The first-moment rule for the time-integrated defect excess

Student: I have boron-implanted silicon with a thin boron marker layer far below the damage. I want the spread of the marker after the anneal without following the defects through time.

Lecturer: Then fix the model first. Depth x runs from the surface, x = 0, to a plane x = L below the marker that no defect crosses. C_I and C_V are the concentrations of free interstitials and vacancies, and C_I* and C_V* are their equilibrium values, uniform in depth and constant during an isothermal anneal. The diffusivities D_I and D_V are uniform and constant too. Free defects move by diffusion without drift, while traps and clusters stay in place. Interstitials and vacancies recombine, and thermal pair generation balances recombination at equilibrium.

Student: And the surface?

Lecturer: It is a perfect sink and source, so it holds C_I = C_I* and C_V = C_V* at x = 0. At the end all defects are back at equilibrium, including those held by traps and clusters.

Student: I also need a name for what the implant leaves behind.

Lecturer: Let S(x,t) be the net excess of interstitials: free and trapped interstitials minus free and trapped vacancies, each counted relative to equilibrium. Its initial profile is S₀(x), and its first moment is

M₁ = ∫₀ᴸ x S₀(x) dx.

Student: Here is my attempt.

WRONG ATTEMPT: the result below is false

(W1) Recombination and trapping leave the net count unchanged, so ∂S/∂t = ∂²G/∂x² with G = D_I C_I − D_V C_V.

(W2) Let F(x) = ∫₀^∞ G dt. The surface is a perfect sink, so F(0) = 0.

(W3) S ends at zero, so integrating W1 over all time gives d²F/dx² = −S₀. No defect crosses x = L, so dF/dx = 0 there.

(W4) Integrating twice gives F = M₁ everywhere below the damage.

(W5) Take vacancies as immobile, D_V = 0. The marker diffuses through interstitials, with diffusivity D_B = D_B* C_I/C_I*, where D_B* is its equilibrium value. Its diffusion integral is therefore

B = ∫ D_B dt = D_B* M₁/(D_I C_I*).

END OF WRONG ATTEMPT

Student: It has the right units, and the anneal time has dropped out. Isn't that the attraction of the rule?

Lecturer: The missing anneal time is the symptom. Put a control wafer with the same marker and no implant into the furnace. What is S₀?

Student: Zero, so M₁ = 0 and B = 0. The marker doesn't move.

Lecturer: But in that wafer C_I = C_I* throughout, so your own formula for the diffusivity gives D_B = D_B*. After an anneal of duration t_a the diffusion integral is D_B* t_a, which is positive.

Student: I could say that the rule is meant for implanted wafers.

Lecturer: None of your lines requires S₀ to differ from zero, so the control satisfies every premise you used. The implanted wafer shows the same conflict. Wait until its excess has gone, then anneal for a further time t′. The marker gains D_B* t′, while W5 gains nothing.

Student: Then which line is faulty? W1 looks suspicious, because it contains the total concentrations.

Lecturer: W1 is correct. The equilibrium part of G is D_I C_I* − D_V C_V*. It is uniform in depth, so its second derivative vanishes, and the balance can't tell whether you wrote totals or excesses.

Student: So the mistake enters when I integrate over time.

Lecturer: Yes, the faulty line is W2. At the surface the integrand is

G(0,t) = D_I C_I* − D_V C_V*,

and this is constant in time. Its integral up to t_a is (D_I C_I* − D_V C_V*) t_a, which grows without bound as t_a increases, unless the two products happen to be equal. With D_V = 0 they are not equal. So F(0) is infinite, where you wrote zero.

Student: Suppose I insist that a perfect sink means C_I = 0 at the surface. Then F(0) = 0 is fine.

Lecturer: Then the control wafer would lose interstitials through its surface from the first moment, and the state with C_I = C_I* everywhere would not be stationary. That contradicts the premise that the wafer returns to equilibrium. The surface removes the excess and leaves the equilibrium population in place.

Student: Then I subtract the equilibrium values before I integrate.

Lecturer: Do that. Write ΔI = C_I − C_I* and ΔV = C_V − C_V*.

MENDED DERIVATION

Student: The separate balances come first. Let r be the net recombination rate, and let E_I and E_V be the excess interstitials and vacancies held in traps and clusters. Then

∂ΔI/∂t = D_I ∂²ΔI/∂x² − r − ∂E_I/∂t
∂ΔV/∂t = D_V ∂²ΔV/∂x² − r − ∂E_V/∂t.

Lecturer: Subtract them.

Student: The rate r cancels. With S = ΔI − ΔV + E_I − E_V the difference is

∂S/∂t = ∂²g/∂x², g = D_I ΔI − D_V ΔV.

Lecturer: Now define the time integral of the excess,

Φ(x) = ∫₀^∞ (D_I ΔI − D_V ΔV) dt,

for a return to equilibrium fast enough that this integral converges. What is its surface value?

Student: Both excesses vanish at x = 0 at every time t > 0, so Φ(0) = 0. This time the integrand itself is zero.

Lecturer: And the integrated balance?

Student: S goes from S₀ to zero, so d²Φ/dx² = −S₀. At x = L the flux vanishes, which gives dΦ/dx = 0. One integration from x to L yields

dΦ/dx = ∫ₓᴸ S₀(x′) dx′.

Lecturer: Read that line physically. The net excess that starts below x can't leave through the plane at L, recombination and trapping don't change it, and none of it is left at the end. So it must all pass x as a net flow: interstitials going up count as positive, and so do vacancies going down. The slope of Φ is this net flow, integrated over time.

Student: Below the damage nothing starts deeper, so the slope is zero and Φ is flat. A second integration, from the surface, gives

Φ(x) = ∫₀ᴸ min(x, x′) S₀(x′) dx′.

Lecturer: For x below the damage, min(x, x′) equals x′ wherever S₀ differs from zero. Therefore

Φ = M₁ at every depth between the damage and L.

Student: I don't trust a result from which the diffusivity has vanished. Show me a case in which time is followed explicitly.

Lecturer: Take a sheet of Q interstitials per area at depth x₀, with no vacancies and no traps. The modes that vanish at the surface and have zero slope at L are sin(k_n x), with k_n = (n + ½)π/L and n = 0, 1, 2, … The excess is

ΔI(x,t) = (2Q/L) Σ sin(k_n x₀) sin(k_n x) exp(−D_I k_n² t).

Student: The time integral of each exponential is 1/(D_I k_n²). Multiplying by D_I removes the diffusivity and leaves

Φ(x) = (2Q/L) Σ sin(k_n x₀) sin(k_n x)/k_n².

Lecturer: That series is the sine expansion of Q min(x, x₀). For x > x₀ it equals Q x₀, the first moment of the sheet. A larger D_I raises the flux per unit of excess and shortens the stay by the same factor.

Student: And if clusters hold the interstitials back for a while?

Lecturer: The terms E_I and E_V sit inside S. They enter the integrated balance through their initial and final values, and the final values are zero. A slow release stretches the transient and leaves its integral unchanged.

Student: Now the implant itself. I have Q added interstitials per area at mean depth R_p, and N_F interstitial-vacancy pairs per area. Recombination destroys pairs, so I would drop N_F.

Lecturer: Compute the moment before you drop anything. Let the interstitials of the pairs have a mean depth greater than that of the vacancies by d.

Student: The added interstitials contribute Q R_p. The pairs contribute N_F times the mean interstitial depth, minus N_F times the mean vacancy depth, which is N_F d. So

M₁ = Q R_p + N_F d.

But the pairs still annihilate!

Lecturer: Consider a sheet of vacancies at depth a and an equal sheet of interstitials at a + d. Use your slope formula in the three regions.

Student: Above a, both sheets lie deeper and their counts cancel, so the slope is zero. Between a and a + d, only the interstitial sheet lies deeper, so the slope is N_F. Below a + d the slope is zero again. Φ climbs by N_F d and stays there.

Lecturer: So the separation leaves its mark below both sheets, even though every pair is gone at the end. Pairs with d = 0 contribute nothing. If the vacancies lie deeper, d is negative and the contribution changes sign.

Student: My anneal ends at a finite time t_a. May I still use an integral to infinity?

Lecturer: Integrate the balance up to t_a, and S₀ is replaced by S₀ − S(x,t_a). If the excess, free and trapped, has gone by t_a, that second term is zero and the excess integral is M₁. The total then follows by restoring the equilibrium part over the actual duration:

∫₀^{t_a} (D_I C_I − D_V C_V) dt = M₁ + (D_I C_I* − D_V C_V*) t_a.

Student: So for the marker, with immobile vacancies,

B = D_B* [t_a + M₁/(D_I C_I*)].

Lecturer: Test it on the control wafer.

Student: M₁ = 0 gives B = D_B* t_a, as it must. A further anneal t′ after the transient adds D_B* t′. Both symptoms are cured.

Lecturer: One check on your choice D_V = 0. If the vacancies can't move, how do they get back to equilibrium?

Student: By recombination with interstitials, which the surface can supply. Once C_I = C_I*, a vanishing net recombination rate requires C_V = C_V*.

Lecturer: Good, so the case is consistent with the premises.

SIZE OF THE ERROR

Student: Now my wafer. The boron dose is 2 × 10¹⁴ cm⁻², the mean depth is 40 nm, the marker lies at 500 nm and the anneal lasts 600 s.

Lecturer: The remaining inputs belong to a model. Assume one added interstitial per implanted boron atom, with the same mean depth as the boron, so Q equals the dose. Assume 50 pairs per ion, a separation d of 1 nm with the interstitials deeper, and damage that ends at 150 nm. For the anneal assume D_I C_I* = 4 × 10⁶ cm⁻¹ s⁻¹ and D_B* = 1.5 × 10⁻¹⁴ cm² s⁻¹. Finally, assume that the excess has gone when the anneal ends.

Student: The added interstitials give Q R_p = 8.00 × 10⁸ cm⁻¹. The pairs give N_F d = 1.00 × 10⁹ cm⁻¹. Together M₁ = 1.80 × 10⁹ cm⁻¹.

Lecturer: Turn that into a time.

Student: M₁/(D_I C_I*) = 450 s. The transient moves the marker as far as an equilibrium anneal of that length would.

Lecturer: That is the meaning of your W5: it reports the transient's share and calls it the whole.

Student: My wrong value is B = 6.75 × 10⁻¹² cm². The mended value is B = 1.58 × 10⁻¹¹ cm².

Lecturer: What does that do to the width? Treat the marker as an initially thin sheet, dilute enough not to disturb the defects, with the same C_I across its whole width at each moment.

Student: Then it becomes a Gaussian with variance 2B. The wrong standard deviation is 36.7 nm, and the correct one is 56.1 nm.

Lecturer: Is the marker still clear of the damage?

Student: The distance from its centre to the damage is more than five correct standard deviations.

Lecturer: Then state the error.

Student: The missing part of B is D_B* t_a = 9.00 × 10⁻¹² cm², which is 57.1 % of the correct value. In general the missing fraction is

t_a / [t_a + M₁/(D_I C_I*)],

so a longer anneal makes my mistake worse.

Lecturer: Now run it backwards. Someone measures the correct B and extracts the first moment with your formula.

Student: They would compute D_I C_I* B/D_B*, which equals M₁ + D_I C_I* t_a. In this model that is 4.20 × 10⁹ cm⁻¹ in place of 1.80 × 10⁹ cm⁻¹. They would charge the equilibrium diffusion to the implant.

Lecturer: And the repair?

Student: Subtract D_B* t_a from B first, then multiply the remainder by D_I C_I*/D_B*. That returns M₁, and for the control wafer it returns zero.

The two lines for B against M₁ run parallel, with the mended one higher by D_B* t_a = 9.00 × 10⁻¹² cm² at every first moment. Held fixed are t_a = 600 s, D_I C_I* = 4 × 10⁶ cm⁻¹ s⁻¹ and D_B* = 1.5 × 10⁻¹⁴ cm² s⁻¹, and the excess is taken to be gone when the anneal ends. At M₁ = 0, the control wafer, the mended line keeps this equilibrium part, while W5 gives zero.

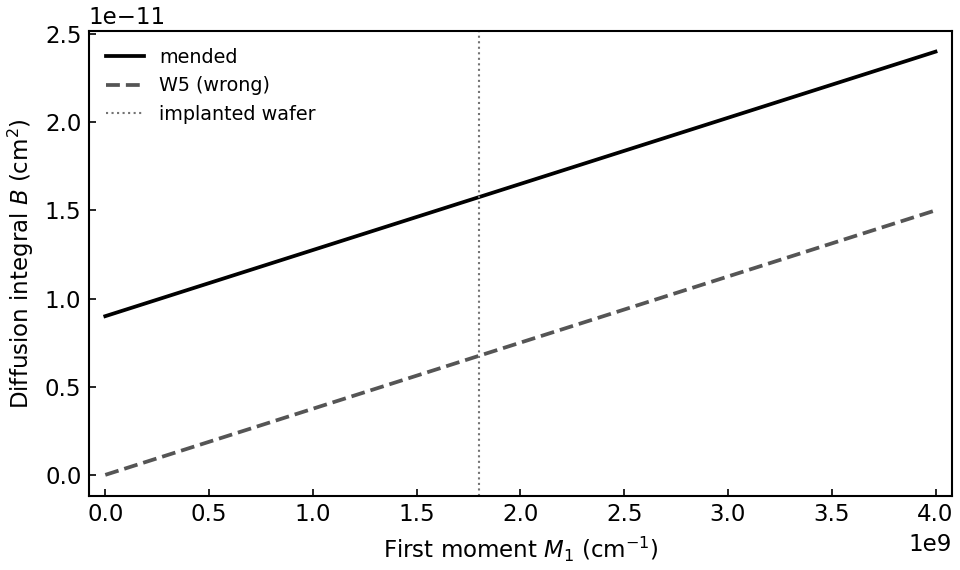

